# Appendix: Pressure shift of the white–grey tin equilibrium

## Premises and conventions

A sample of pure Sn sits in a cell at an absolute hydrostatic pressure of 100 MPa. Two solid phases compete, white and grey. The symbol $\Delta$ denotes the molar value of the grey phase minus that of the white phase, so it belongs to the transformation white → grey. Compression counts as positive pressure. Both phases feel the same pressure, and interfaces and shear stresses contribute no energy.

The model takes the grey phase to have the larger molar volume and the lower enthalpy:

$$\Delta V>0,\qquad \Delta H=-q<0 .$$

Here $q$ is the positive heat released per mole when grey forms at the reference point $(T_0,p_0)$, where the two phases are in equilibrium. The reference pressure is $p_0=$ 0.1 MPa. The assumed model parameters are

- $T_0=$ 290 K,
- $q=$ 2 kJ/mol,
- $\Delta V=$ 4 cm³/mol.

Unless a change below says otherwise, $\Delta V$ and $\Delta S$ do not depend on temperature or pressure. All numerical results belong to this model.

## The equilibrium line

At equilibrium $\Delta G=0$. Along the line of equilibrium points $\Delta G$ stays zero, hence

$$0=d\Delta G=-\Delta S\,dT+\Delta V\,dp
\quad\Rightarrow\quad
\frac{dT_e}{dp}=\frac{\Delta V}{\Delta S}.$$

Since $\Delta G=\Delta H-T\Delta S$ vanishes on the line, $\Delta S=\Delta H/T_e$ there. This gives the Clapeyron equation

$$\frac{dT_e}{dp}=\frac{T_e\,\Delta V}{\Delta H}.$$

At the reference point it becomes

$$\left.\frac{dT_e}{dp}\right|_{p_0}=-\frac{T_0\,\Delta V}{q}.$$

The sign is negative because volume rises while enthalpy falls.

For a finite pressure step the line must be integrated. At the reference point $\Delta S=-q/T_0$, and the model keeps this value. Integrating $d\Delta G$ from $(T_0,p_0)$ gives

$$\Delta G(T,p)=-q\left(1-\frac{T}{T_0}\right)+(p-p_0)\,\Delta V .$$

Grey is the stable phase where $\Delta G<0$, white where $\Delta G>0$. Setting $\Delta G=0$ yields

$$T_e(p)=T_0\left[1-\frac{(p-p_0)\,\Delta V}{q}\right].$$

The line is straight, with the reference slope throughout. The Clapeyron equation agrees: from $\Delta H=\Delta G+T\Delta S$, the heat released on the line is

$$q_e=q\,\frac{T_e}{T_0},$$

so $T_e/q_e=T_0/q$ at every point. A lower equilibrium temperature therefore does not flatten the line, because the heat released falls by the same factor.

With MPa·cm³ = J, the slope is −0.580 K/MPa. At 100 MPa the equilibrium lies at

$$T_1=T_0-\frac{T_0\,\Delta V\,(p_1-p_0)}{q},$$

which is 232.1 K, a fall of 57.9 K from $T_0$. The heat released there is 1.60 kJ/mol. This state is the baseline for the question that follows.

## Question

How does the equilibrium respond when one condition or parameter of the baseline is changed and the quantities named as fixed keep their values?

- **A.** The cell pressure is raised from 100 MPa to 120 MPa.
- **B.** The compression is replaced by a hydrostatic tension of 20 MPa.
- **C.** The heat $q$ is multiplied by 1.25, with $T_0$ and $\Delta V$ fixed.
- **D.** The heat $q$ is multiplied by 1.25, with $\Delta S$ and $\Delta V$ fixed.
- **E.** The cell temperature is lowered from 250 K to 220 K at a fixed pressure of 100 MPa.
- **F.** The phases acquire a heat-capacity difference $\Delta C_p$ with the assumed value −1 J/(mol K), independent of temperature and pressure, with $T_0$, $q$ and $\Delta V$ fixed.

## Prediction by reasoning

**A. More pressure.** Forming grey requires expansion against the pressure. A higher pressure raises $\Delta G$ by $\Delta V$ times the pressure step, so the grey phase needs a lower temperature to remain in equilibrium. $T_e$ falls. Because the line is straight, the further fall depends on the pressure step alone and not on the pressure already applied.

**B. Tension.** Tension is negative pressure. The expansion now lowers $\Delta G$, and grey becomes stable up to a temperature above $T_0$. Compared with the baseline, $T_e$ rises by the whole fall caused by the cell, plus the rise above $T_0$.

**C. More heat at fixed $T_0$.** The pressure term is unchanged, but it now competes with a larger enthalpy difference. Since $T_0$ is fixed, the magnitude of $\Delta S=-q/T_0$ grows with $q$. A given term $(p-p_0)\Delta V$ is then balanced by a smaller temperature change. The fall below $T_0$ shrinks by the factor by which $q$ grew, and $T_e$ rises relative to the baseline.

**D. More heat at fixed $\Delta S$.** Now the balance at the reference pressure moves too: $T_0=q/|\Delta S|$ increases in proportion to $q$. The slope $\Delta V/\Delta S$ contains neither $q$ nor $T_0$ separately, so it does not change. The whole line moves up parallel to itself. $T_e$ rises, while the shift due to pressure stays the same.

**E. Lower cell temperature.** The line does not move; the sample moves relative to it. Cooling favours the phase with the lower enthalpy and entropy, which is grey. $\Delta G$ falls, and the pressure needed to make white stable rises. If the two cell temperatures lie on opposite sides of $T_1$, the stable phase changes.

**F. Heat-capacity difference.** A negative $\Delta C_p$ means that the grey phase has the smaller heat capacity. On cooling below $T_0$, the enthalpy of grey then falls less than that of white, which reduces the enthalpy advantage of grey. The entropy of grey also falls less, which acts the other way. The two effects cancel to first order in $T-T_0$, because $\Delta G$ has the slope $-\Delta S$ at the reference point with or without $\Delta C_p$. The second-order remainder has the sign of the curvature

$$\frac{\partial^2\Delta G}{\partial T^2}=-\frac{\Delta C_p}{T}>0 .$$

It raises $\Delta G$, so $T_e$ falls below the baseline.

## Prediction by calculation

**A.** The pressure step gives

$$T_A-T_1=-\frac{T_0\,\Delta V}{q}\,(p_2-p_1).$$

The equilibrium temperature falls by a further 11.6 K, to 220.5 K.

**B.** With $p=-\sigma$, where $\sigma$ is the magnitude of the tension,

$$T_B=T_0\left[1+\frac{(\sigma+p_0)\,\Delta V}{q}\right].$$

This is 301.7 K, which lies 11.7 K above $T_0$ and 69.6 K above the baseline.

**C.** Let $f$ be the factor applied to $q$. Then

$$T_C=T_0\left[1-\frac{(p_1-p_0)\,\Delta V}{f\,q}\right].$$

The fall below $T_0$ is now 46.4 K instead of 57.9 K. The equilibrium lies at 243.6 K, a rise of 11.6 K from the baseline.

**D.** The reference temperature becomes $fT_0$, and the entropy difference keeps the value $-q/T_0$ formed with the original $q$ and $T_0$. Hence

$$T_D=fT_0-\frac{T_0\,\Delta V}{q}\,(p_1-p_0),\qquad T_D-T_1=(f-1)\,T_0 .$$

The reference temperature is 362.5 K, and the equilibrium in the cell lies at 304.6 K. The rise from the baseline is 72.5 K. The fall due to pressure is still 57.9 K. Cases C and D apply the same factor to $q$ and differ in what is held fixed.

With $T_0$ fixed, the larger heat makes the equilibrium line less steep about the reference point, whereas with $\Delta S$ fixed it moves the whole line up parallel to itself. The plot shows $T_e$ against pressure for the baseline, with $q=$ 2 kJ/mol and $T_0=$ 290 K, and for cases C and D, where $q$ is multiplied by 1.25; $\Delta V=$ 4 cm³/mol throughout.

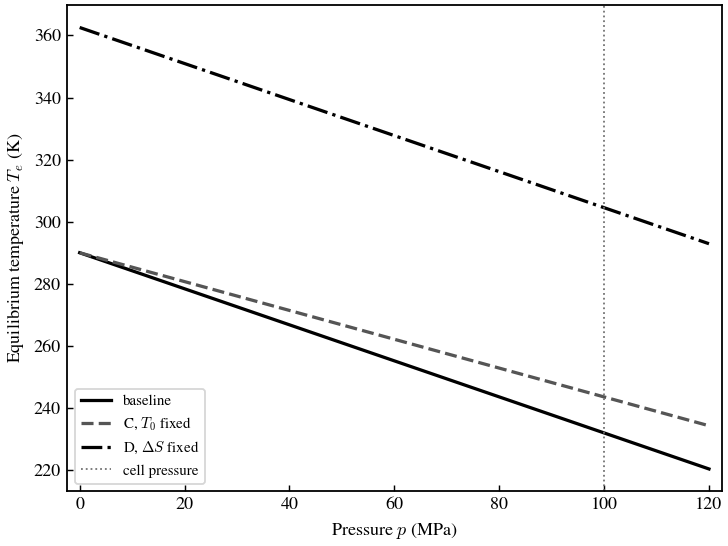

**E.** At fixed temperature, $\Delta G=0$ defines the transition pressure

$$p^*(T)=p_0+\frac{q}{\Delta V}\left(1-\frac{T}{T_0}\right).$$

White is stable above $p^*$, grey below it. The values are:

| Cell temperature / K | $p^*$ / MPa | $\Delta G$ at 100 MPa / (J/mol) | Stable phase |
|---:|---:|---:|:---|
| 250 | 69.1 | 123.7 | white |
| 220 | 120.8 | -83.2 | grey |

Cooling lowers $\Delta G$ by 206.9 J/mol and carries the sample across the equilibrium line. At the higher temperature the cell pressure exceeds $p^*$; at the lower temperature it does not.

**F.** A constant heat-capacity difference changes the enthalpy and entropy differences by

$$\Delta C_p(T-T_0)\quad\text{and}\quad \Delta C_p\ln\frac{T}{T_0},$$

respectively. The Gibbs energy difference becomes

$$\Delta G=-q\left(1-\frac{T}{T_0}\right)+(p-p_0)\Delta V+\Delta C_p\left[T-T_0-T\ln\frac{T}{T_0}\right].$$

The bracket is zero at $T_0$, and its derivative is $-\ln(T/T_0)$. It therefore has its maximum at $T_0$ and is negative at every other positive temperature. With $\Delta C_p<0$ the added term is positive at $T_1$, so white is stable there. Between the new equilibrium and $T_0$, $\Delta G$ still increases with temperature for the assumed parameters, so the equilibrium must lie below $T_1$.

Solving $\Delta G=0$ numerically at 100 MPa gives 231.1 K, a fall of 0.93 K from the baseline. One Newton step from $T_1$ expresses the same change in closed form:

$$T_F-T_1\approx-\frac{\Delta C_p\left[T_1-T_0-T_1\ln(T_1/T_0)\right]}{q/T_0-\Delta C_p\ln(T_1/T_0)} .$$

The numerator is the added Gibbs energy at $T_1$, and the denominator is $-\Delta S$ there. The step yields a fall of 0.93 K.

## Summary of the responses

The table collects the changes that move the equilibrium temperature. The baseline is 232.1 K.

| Change | $T_e$ / K | Change from baseline / K |
|:---|---:|---:|
| A. Pressure raised to 120 MPa | 220.5 | -11.6 |
| B. Tension of 20 MPa | 301.7 | +69.6 |
| C. $q$ times 1.25, $T_0$ fixed | 243.6 | +11.6 |
| D. $q$ times 1.25, $\Delta S$ fixed | 304.6 | +72.5 |
| F. $\Delta C_p=$ −1 J/(mol K) | 231.1 | -0.9 |

Pressure lowers the equilibrium temperature because $\Delta V$ and $\Delta H$ have opposite signs. The size of the shift is set by $\Delta V/|\Delta S|$, so a change in $q$ alters it when $|\Delta S|$ changes with $q$, as in case C, and leaves it unaltered when $\Delta S$ is fixed, as in case D.